# Why a Meyer capacitance loses track of the charge on a storage node

Dear Marta,

A capacitive current written as a sum of terms $C_k(V)\,dV_k/dt$ need not be the rate of change of any charge. Below I derive the condition for it to be one, show that the drain branch of the Meyer model violates it, compute the charge pumped per cycle, and apply the result to a DRAM pass transistor.

## 1. Premises and conventions

The device is an n-channel transistor with gate G, source S, drain D and body B, gate width $W$, channel length $L$ and oxide capacitance per area $C'$. I write $C_0=WLC'$. The coordinate $y$ runs from the source ($y=0$) to the drain ($y=L$). The premises are:

- The depletion charge is constant, so the threshold voltage $V_T$ is the same at every $y$ and every bias.
- The local electron charge per area is $-C'u$, with $u(y)=V_G-V_T-V(y)$ and $V(y)$ the channel potential.
- Electrons move by drift with constant mobility $\mu$, and none enter or leave through the body.
- Both channel ends are inverted: $a=V_{GS}-V_T>0$ and $b=V_{GD}-V_T>0$, so $u(0)=a$ and $u(L)=b$.
- The bias changes slowly enough for $u(y)$ to have its steady-state profile at each instant (the quasi-static premise).

## 2. When is a capacitive current the derivative of a charge?

Take $i=\sum_k C_k(V)\,dV_k/dt$ with continuously differentiable $C_k$. I call it charge-conserving if its time integral vanishes whenever the voltages trace a closed path.

Vary two voltages, $V_j$ and $V_k$, and hold the others fixed. For a counterclockwise loop, with $V_j$ horizontal and $V_k$ vertical, Green's theorem gives

$$\oint (C_j\,dV_j+C_k\,dV_k)=\iint\left(\frac{\partial C_k}{\partial V_j}-\frac{\partial C_j}{\partial V_k}\right)dV_j\,dV_k .$$

If the bracket were nonzero at some point, continuity would keep its sign fixed in a small neighbourhood, and a small loop there would give a nonzero charge. Conservation therefore requires

$$\frac{\partial C_j}{\partial V_k}=\frac{\partial C_k}{\partial V_j}\quad\text{for all } j,k. \tag{1}$$

On a convex region of voltages this condition also suffices. Choose a reference point $V^0$, set $w=V-V^0$, and define

$$Q(V)=\int_0^1\sum_k C_k(V^0+sw)\,w_k\,ds .$$

Differentiating with respect to $V_j$ and using (1) gives

$$\frac{\partial Q}{\partial V_j}=\int_0^1\Big(C_j+s\sum_k w_k\frac{\partial C_j}{\partial V_k}\Big)ds=\int_0^1\frac{d}{ds}(sC_j)\,ds=C_j(V).$$

So $i=dQ/dt$, and the integral over a closed path is zero. The quadrant $a>0$, $b>0$ is convex, so the criterion applies there in both directions.

## 3. The gate charge

Electrons of charge density $-C'u$ drift with velocity $\mu\,\partial V/\partial y=-\mu\,\partial u/\partial y$. The conventional current in the $+y$ direction is therefore

$$J=\mu WC'\,u\,\frac{\partial u}{\partial y}. \tag{2}$$

In the steady state $J$ does not depend on $y$. Hence $u^2$ is linear in $y$:

$$u^2=a^2+(b^2-a^2)\frac{y}{L},\qquad \frac{dy}{L}=\frac{2u\,du}{b^2-a^2}.$$

The gate carries the opposite of the channel charge, plus a constant that I drop because only changes of charge matter here. Thus

$$Q_G=C_0\int_0^L u\,\frac{dy}{L}=\frac{2C_0}{b^2-a^2}\int_a^b u^2\,du=\frac{2C_0}{3}\,\frac{b^3-a^3}{b^2-a^2}.$$

Cancelling the common factor $b-a$ gives

$$Q_G=\frac{2C_0}{3}\,\frac{a^2+ab+b^2}{a+b}. \tag{3}$$

At $a=b$ this becomes $C_0a$, as it must for a uniform channel.

## 4. The Meyer branches

The Meyer model places one two-terminal capacitance between gate and source and another between gate and drain:

$$C_{gs}=\frac{\partial Q_G}{\partial a},\qquad C_{gd}=\frac{\partial Q_G}{\partial b}.$$

For the second, the quotient rule applied to (3) yields the numerator

$$(a+2b)(a+b)-(a^2+ab+b^2)=b^2+2ab=(a+b)^2-a^2.$$

The first follows by exchanging $a$ and $b$. The results are

$$C_{gs}=\frac{2C_0}{3}\left[1-\frac{b^2}{(a+b)^2}\right],\qquad C_{gd}=\frac{2C_0}{3}\left[1-\frac{a^2}{(a+b)^2}\right]. \tag{4}$$

The gate current is $C_{gs}\,da/dt+C_{gd}\,db/dt=dQ_G/dt$. It satisfies (1), so the gate recovers its charge after each cycle.

The drain branch taken alone carries $C_{gd}\,db/dt$ from the gate to the drain node. In the variables $(a,b)$ its coefficients are $C_a=0$ and $C_b=C_{gd}$. Condition (1) would demand $\partial C_{gd}/\partial a=0$. Instead,

$$\frac{\partial C_{gd}}{\partial a}=-\frac{2C_0}{3}\,\frac{2a(a+b)-2a^2}{(a+b)^3}=-\frac{4C_0}{3}\,\frac{ab}{(a+b)^3}. \tag{5}$$

This is negative throughout the quadrant. Let $P_D$ be the charge that the branch delivers to the drain node in one counterclockwise cycle, with $a$ horizontal and $b$ vertical. Green's theorem gives

$$P_D=\oint C_{gd}\,db=-\frac{4C_0}{3}\iint\frac{ab}{(a+b)^3}\,da\,db. \tag{6}$$

Every simple loop that encloses a nonzero area therefore pumps charge, and reversing the loop reverses the sign.

The source branch delivers $P_S=\oint C_{gs}\,da=-\iint(\partial C_{gs}/\partial b)\,da\,db$. Both $\partial C_{gs}/\partial b$ and $\partial C_{gd}/\partial a$ equal the mixed derivative $\partial^2Q_G/\partial a\,\partial b$, so $P_S=-P_D$. Kirchhoff's current law holds at every instant. What fails is the existence of a source charge and a drain charge that depend on the voltages alone.

## 5. The charge-based repair

Out of the steady state, let $\sigma(y,t)=-WC'u$ be the channel charge per length. Continuity reads $\partial\sigma/\partial t+\partial J/\partial y=0$. Integrating from $y$ to $L$ gives

$$J(L)=J(y)-\int_y^L\frac{\partial\sigma}{\partial t}\,dy'.$$

Now average over $y$ from 0 to $L$. By (2), the average of $J(y)$ is the transport current

$$I_T=\frac{\mu WC'}{2L}\,(b^2-a^2), \tag{7}$$

counted positive from source to drain. In the double integral, each $y'$ is included for all $y<y'$, which gives it the weight $y'/L$. Therefore

$$J(L)=I_T-\frac{dQ_D}{dt},\qquad Q_D=\int_0^L\frac{y}{L}\,\sigma\,dy. \tag{8}$$

The same steps from the source end give $J(0)=I_T+dQ_S/dt$, where $Q_S$ has the weight $1-y/L$. The two weights add to one, so $Q_S+Q_D=-Q_G$.

The quasi-static premise now allows the steady profile of Section 3 to be inserted, with $y/L=(u^2-a^2)/(b^2-a^2)$:

$$Q_D=-\frac{2C_0}{(b^2-a^2)^2}\int_a^b u^2(u^2-a^2)\,du=-\frac{2C_0}{15}\,\frac{3b^5-5a^2b^3+2a^5}{(b^2-a^2)^2}.$$

The numerator factors as $(b-a)^2(3b^3+6ab^2+4a^2b+2a^3)$, so

$$Q_D=-\frac{2C_0}{15}\,\frac{3b^3+6ab^2+4a^2b+2a^3}{(a+b)^2}. \tag{9}$$

This is a function of the voltages, and $\oint dQ_D=0$ for every closed path in the quadrant.

For a general four-terminal charge model, define $C_{ij}=\partial Q_i/\partial V_j$, with $i,j$ running over G, S, D and B and with no extra sign for $i\ne j$. Two rules follow:

- Adding the same voltage to all terminals changes no charge, so each row sums to zero: $\sum_jC_{ij}=0$.
- The total charge is constant, so each column sums to zero: $\sum_iC_{ij}=0$.

Choose freely the nine entries whose indices are G, S or D. The row sums fix the B column for these three rows, and the column sums fix the B row for these three columns. The corner $C_{BB}$ then equals the sum of the nine chosen entries by either rule. These two rules thus leave nine independent entries out of 16. In the present model the B row and column vanish, because the depletion charge is constant.

Conservation does not require $C_{ij}=C_{ji}$. Since $V_G$ enters both $a$ and $b$, while $V_D$ enters $b$ with a minus sign,

$$C_{DG}=\frac{\partial Q_D}{\partial a}+\frac{\partial Q_D}{\partial b},\qquad C_{GD}=-\frac{\partial Q_G}{\partial b}.$$

Inserting (3) and (9) gives

$$C_{DG}-C_{GD}=-\frac{4C_0}{15}\,\frac{(a-b)(a^2+3ab+b^2)}{(a+b)^3}. \tag{10}$$

The two differ whenever $a\neq b$. The two-terminal Meyer capacitance forces them to be equal, and so cannot reproduce the drain charge (9).

## 6. One write cycle of a DRAM cell

Let the word line drive the gate at constant $V_G$, the bit line be the source, and the storage node be the drain. A capacitor $C_s$ joins the node to a plate at constant potential. Bit line and node both swing between 0 and $V_H$. I take the following path as a premise:

1. Both start at $V_H$, and the bit line falls to 0 while the node stays at $V_H$.
2. The node discharges to 0.
3. The bit line rises to $V_H$ while the node stays at 0.
4. The node charges to $V_H$.

With $u_1=V_G-V_T-V_H$ and $u_2=V_G-V_T$, the point $(a,b)$ runs counterclockwise around the square with corners $(u_1,u_1)$, $(u_2,u_1)$, $(u_2,u_2)$ and $(u_1,u_2)$. The drain branch carries current in steps 2 and 4, where $b$ changes:

$$P_D=\int_{u_1}^{u_2}\left[C_{gd}(u_2,b)-C_{gd}(u_1,b)\right]db.$$

The constant terms of (4) cancel. Since $\int a^2(a+b)^{-2}\,db=-a^2/(a+b)$ at fixed $a$,

$$P_D=\frac{2C_0}{3}\left[\frac{u_2}{2}-\frac{u_2^2}{u_1+u_2}-\frac{u_1^2}{u_1+u_2}+\frac{u_1}{2}\right].$$

Over the common denominator $2(u_1+u_2)$ the bracket has the numerator $(u_1+u_2)^2-2u_1^2-2u_2^2=-(u_2-u_1)^2$. Hence

$$P_D=-\frac{C_0\,(u_2-u_1)^2}{3(u_1+u_2)}=-\frac{C_0V_H^2}{3\,[2(V_G-V_T)-V_H]}. \tag{11}$$

The two descriptions of the node, with $V_n$ its voltage, are

$$\text{Meyer: } C_s\frac{dV_n}{dt}=I_T+C_{gd}\frac{db}{dt},\qquad \text{charge-based: } C_s\frac{dV_n}{dt}=I_T-\frac{dQ_D}{dt}.$$

Over the closed cycle the left sides integrate to zero. The charge-based model gives $\oint I_T\,dt=0$. The Meyer model gives $\oint I_T\,dt=-P_D>0$: a net charge enters the node through the channel in each cycle, and the gate branches carry it back to the bit line. If you read the simulated channel charge as stored charge, you book a voltage rise $\delta V=-P_D/C_s$ per cycle on a node that has returned to its starting voltage.

For numbers I use a model cell, all of whose parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Gate width $W$ | 100 nm |
| Channel length $L$ | 100 nm |
| Insulator thickness | 5 nm |
| Relative permittivity of the insulator | 4 |
| Word-line voltage $V_G$ | 3 V |
| Threshold voltage $V_T$ | 0.8 V |
| High level $V_H$ | 1.2 V |
| Storage capacitance $C_s$ | 10⁻¹⁴ F |

The parallel-plate formula gives $C_0=$ 7.08 × 10⁻¹⁷ F. The overdrives are $u_1=$ 1.00 V and $u_2=$ 2.20 V, both positive as the premises require. Equation (11) then gives $P_D=$ −1.06 × 10⁻¹⁷ C, a magnitude of 66.3 elementary charges per cycle.

At every $b$ the drain branch has a smaller capacitance while the node discharges in step 2 than while it charges in step 4. The curves show $C_{gd}/C_0$ from (4) against $b$, with $a$ held at $u_2=$ 2.20 V in step 2 and at $u_1=$ 1.00 V in step 4. The area between them, multiplied by $C_0$, is the magnitude of the pumped charge $P_D$.

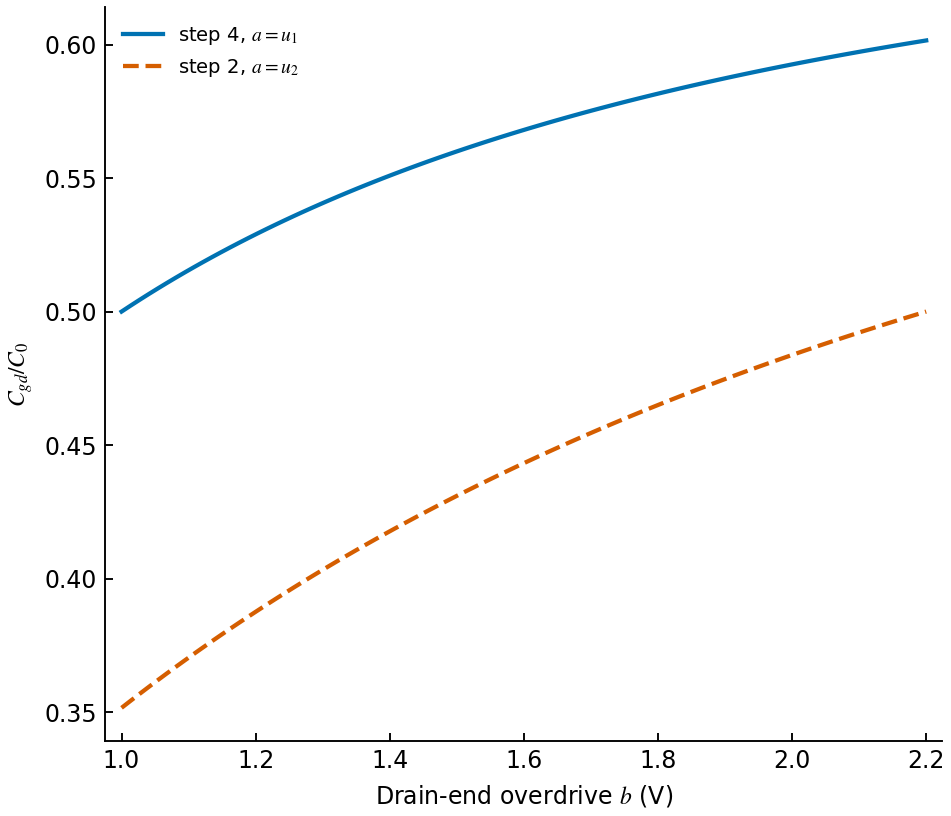

The falsely booked rise is $\delta V=$ 1.06 mV per cycle. After 1130 cycles it adds up to the full swing $V_H$, whereas the charge-based model books zero for each closed cycle.

Yours,
Jonas